# Inferring the work density of a heated nickel bar from loaded strokes

A nickel bar heated on a chip pushes against springs of known stiffness. Two strokes suffice to find its modulus, its free strain and the largest energy per unit volume that it can store in a spring. A third stroke tests the model.

## The problem

A straight nickel bar of length 400 µm, width 40 µm and thickness 20 µm is fixed at one end to a rigid anchor. Its free end touches a linear spring. At 293 K the contact carries no force. The bar is then heated uniformly by 200 K, while the spring keeps its calibrated stiffness. The stroke $x$ is the displacement of the contact from its cold position.

The following readings are made for the exercise and rounded to the nearest nanometre.

| Load | Spring stiffness $k$ (N/µm) | Stroke $x$ (nm) |
|---|---:|---:|
| 1 | 0.1 | 859 |
| 2 | 0.8 | 356 |
| 3 | 0.4 | 537 |

The data have these standard uncertainties:

- each stroke: $\sigma=$ 3 nm, rounding included, independent from reading to reading;
- stiffness scale: 1 %, one calibration factor common to all springs;
- cross-section $A$: 1 %;
- temperature rise: 2 K.

These error sources are independent of one another. The length $L$ and the stiffness ratios are taken as exact.

Find the modulus $Y$, the free strain $e$, the mean expansion coefficient and the maximum work density on a spring, each with its standard uncertainty. Use loads 1 and 2 for the inference and load 3 for the test.

## The forward model

The bar stays straight and linearly elastic, under uniaxial stress. Here $Y$ is Young's modulus along the bar in the hot state, and $e$ is the strain that heating would produce without a load. Strains are kept to first order, so $L$ and $A$ are the cold dimensions. A compressive force $F$ on the bar counts as positive.

The free stroke and the bar stiffness are

$$x_0=eL,\qquad k_a=\frac{YA}{L}.$$

The force shortens the hot bar by $F/k_a$, hence

$$x=x_0-\frac{F}{k_a}.$$

A spring load imposes $F=kx$. With the stiffness ratio $r=k/k_a$ the stroke is

$$x=\frac{x_0}{1+r}.$$

The energy stored in the spring is $U=kx^2/2$. Since $k_ax_0^2=Ye^2AL$, division by the bar volume $AL$ gives

$$w(r)=\frac{Ye^2}{2}\,\frac{r}{(1+r)^2}
=\frac{Ye^2}{8}\left[1-\left(\frac{r-1}{r+1}\right)^2\right].$$

The square vanishes at $r=1$ and is positive for every other $r>0$. The maximum is therefore

$$w_s=\frac{Ye^2}{8},\qquad k=k_a.$$

## Inverting two strokes

Let $F_1=k_1x_1$ and $F_2=k_2x_2$. Both points $(F_i,x_i)$ lie on the line $x=x_0-F/k_a$. Subtracting one equation from the other removes $x_0$:

$$k_a=\frac{k_2x_2-k_1x_1}{x_1-x_2}.$$

Inserting this in $x_0=x_1(1+k_1/k_a)$ gives

$$x_0=\frac{x_1x_2(k_2-k_1)}{k_2x_2-k_1x_1}.$$

For $k_2>k_1$, positive parameters require $x_1>x_2$ and $k_2x_2>k_1x_1$: the stiffer spring must give the smaller stroke and the larger force. Loads 1 and 2 meet both conditions.

The data yield $k_a=$ 0.395 N/µm and $x_0=$ 1080 nm. The material parameters of the model follow from

$$Y=\frac{k_aL}{A},\qquad e=\frac{x_0}{L}.$$

They are $Y=$ 198 GPa and $e=$ 0.269 %. The maximum work density on a spring is $w_s=$ 1.79 × 10⁵ J/m³, or 5.73 × 10⁻⁸ J for the whole bar.

## How stroke errors carry through

For small errors, the relative change of a result $P$ is

$$\delta\ln P=\frac{\partial\ln P}{\partial x_1}\,\delta x_1+\frac{\partial\ln P}{\partial x_2}\,\delta x_2 .$$

Differentiating the formula for $k_a$, and using $k_2x_2-k_1x_1=k_a(x_1-x_2)$, gives

$$\frac{\partial\ln k_a}{\partial x_1}=-\frac{1+r_1}{x_1-x_2},\qquad
\frac{\partial\ln k_a}{\partial x_2}=\frac{1+r_2}{x_1-x_2}.$$

The formula for $x_0$ gives

$$\frac{\partial\ln x_0}{\partial x_1}=\frac1{x_1}+\frac{r_1}{x_1-x_2},\qquad
\frac{\partial\ln x_0}{\partial x_2}=\frac1{x_2}-\frac{r_2}{x_1-x_2}.$$

Now insert $x_i=x_0/(1+r_i)$, which implies

$$x_1-x_2=\frac{x_0(r_2-r_1)}{(1+r_1)(1+r_2)}.$$

With the abbreviation $q=x_0(r_2-r_1)$, the sensitivities become

| Result $P$ | $\partial\ln P/\partial x_1$ | $\partial\ln P/\partial x_2$ |
|---|---|---|
| $k_a$ | $-(1+r_1)^2(1+r_2)/q$ | $(1+r_1)(1+r_2)^2/q$ |
| $x_0$ | $r_2(1+r_1)^2/q$ | $-r_1(1+r_2)^2/q$ |
| $k_ax_0^2$ | $(r_2-1)(1+r_1)^2/q$ | $(1-r_1)(1+r_2)^2/q$ |

The last row is the first row plus twice the second. It applies to $w_s$, because $w_s=k_ax_0^2/(8AL)$.

For independent stroke errors, the relative standard uncertainty of each result is

$$u_x(P)=\sigma\sqrt{\left(\frac{\partial\ln P}{\partial x_1}\right)^2+\left(\frac{\partial\ln P}{\partial x_2}\right)^2}.$$

The strokes alone contribute 1.95 % to $k_a$, 0.618 % to $x_0$ and 1.10 % to $w_s$.

### Why the correlation matters

In each column of the table, the entries for $k_a$ and $x_0$ have opposite signs. Their covariance is thus negative: a stroke error that raises the inferred stiffness lowers the inferred free stroke. These changes partly cancel in $k_ax_0^2$.

Treating $k_a$ and $x_0$ as independent would give

$$\sqrt{u_x(k_a)^2+4u_x(x_0)^2},$$

which is 2.31 % here. This exceeds the correct stroke contribution to $w_s$, because it omits the negative covariance term.

The linear estimate can be tested by repeating the inversion with $x_2$ raised by $\sigma$. The recomputed $\ln w_s$ rises by 0.0108, while the sensitivity table gives 0.0108.

## Adding the other errors

If every spring stiffness is multiplied by the same factor, the inversion multiplies $k_a$ by that factor and leaves $x_0$ unchanged. An area error enters $Y=k_aL/A$ and $w_s=k_ax_0^2/(8AL)$ with power $-1$. With $u_k$ and $u_A$ as the relative uncertainties of the stiffness scale and the area,

$$u(Y)^2=u_x(k_a)^2+u_k^2+u_A^2,$$

$$u(w_s)^2=u_x(w_s)^2+u_k^2+u_A^2.$$

The free strain has $u(e)=u_x(x_0)$, because $L$ is exact. The mean expansion coefficient is $\alpha=e/\Delta T$, so its relative uncertainty follows from

$$u(\alpha)^2=u_x(x_0)^2+\left(\frac{\sigma_T}{\Delta T}\right)^2,$$

where $\sigma_T$ is the standard uncertainty of the temperature rise $\Delta T$.

The inferred values, with one standard uncertainty, are:

- $Y=$ 198 ± 4.8 GPa
- $e=$ 0.269 ± 0.0017 %
- $\alpha=$ 13.5 ± 0.16 ppm/K
- $w_s=$ 1.79 × 10⁵ ± 3200 J/m³

The compiled linear expansion of nickel at 293 K is 13.4 ppm/K (Kaye and Laby Online, NPL). If this coefficient is taken as constant over the temperature rise, it differs from the inferred value by less than one standard uncertainty. The exercise data are consistent with it in that sense.

## Testing the model with load 3

The two inferred parameters predict the third stroke:

$$x_3^{\rm pred}=\frac{x_0}{1+r_3},\qquad r_3=\frac{k_3}{k_a}.$$

Its changes with the first two readings follow from

$$\delta\ln x_3^{\rm pred}=\delta\ln x_0+\frac{r_3}{1+r_3}\,\delta\ln k_a.$$

Inserting the sensitivity table gives

$$\frac{\partial x_3^{\rm pred}}{\partial x_1}=\frac{(1+r_1)^2(r_2-r_3)}{(r_2-r_1)(1+r_3)^2},$$

$$\frac{\partial x_3^{\rm pred}}{\partial x_2}=\frac{(1+r_2)^2(r_3-r_1)}{(r_2-r_1)(1+r_3)^2}.$$

The common stiffness factor cancels in $r_3$. The difference between reading and prediction therefore has the standard uncertainty

$$\sigma_3=\sigma\sqrt{1+\left(\frac{\partial x_3^{\rm pred}}{\partial x_1}\right)^2+\left(\frac{\partial x_3^{\rm pred}}{\partial x_2}\right)^2}.$$

The prediction is 535 nm and the reading is 537 nm. Their difference is 2.0 nm, smaller than $\sigma_3=$ 4.2 nm. The third reading thus agrees with the linear model within one standard uncertainty.

## What a matched spring measures

Load 3 has $r_3=$ 1.01. The factor in brackets in $w(r)$ shows that its energy density falls short of the maximum by the fraction

$$\left(\frac{r_3-1}{r_3+1}\right)^2,$$

which is 3.3 × 10⁻⁵. The third reading itself gives $k_3x_3^2/(2AL)=$ 1.80 × 10⁵ J/m³.

The work density $w$ on a spring is plotted against the spring stiffness $k$ for the given bar dimensions, with the inferred $k_a=$ 0.395 N/µm and $x_0=$ 1080 nm held fixed. The curve passes through loads 1 and 2 by construction and peaks at $k=k_a$. Load 3, which was not used for the inference, lies close to this maximum.

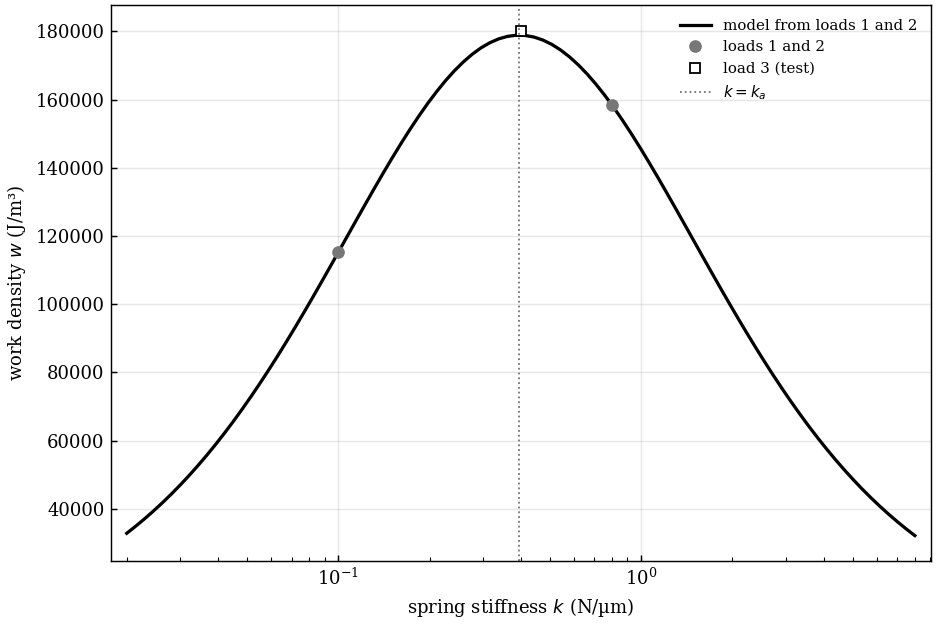

The sensitivity table explains the value of such a load. If spring 2 were matched, $r_2=1$, the coefficient of $x_1$ in $\delta\ln w_s$ would vanish. The coefficient of $x_2$ would become $4/x_0=2/x_2$. To first order, the stroke contribution to the error of $w_s$ then comes from $x_2$ alone.

## Using the parameters for a constant-force load

Suppose the spring is replaced by a load of constant force $F$, resting on a stop. The cold bar touches the load without force. During heating the contact force first builds up to $F$; the bar then lifts the load by $x_0-F/k_a$. The work delivered is

$$W=F\left(x_0-\frac{F}{k_a}\right)
=\frac{k_ax_0^2}{4}-\frac{1}{k_a}\left(F-\frac{k_ax_0}{2}\right)^2.$$

Its maximum per unit bar volume is

$$w_f=\frac{Ye^2}{4},\qquad F=\frac{k_ax_0}{2}.$$

For the inferred bar this is 3.58 × 10⁵ J/m³ at a force of 0.213 N. Because $w_f=2w_s$, both have the same relative uncertainty.

The stop is part of the result. If the force already acts on the cold bar, and the modulus is the same hot and cold, the contact moves from $-F/k_a$ to $x_0-F/k_a$. The work is then $Fx_0$, which grows in proportion to $F$. The bound $Ye^2/4$ thus belongs to a load picked up from the unstressed cold length.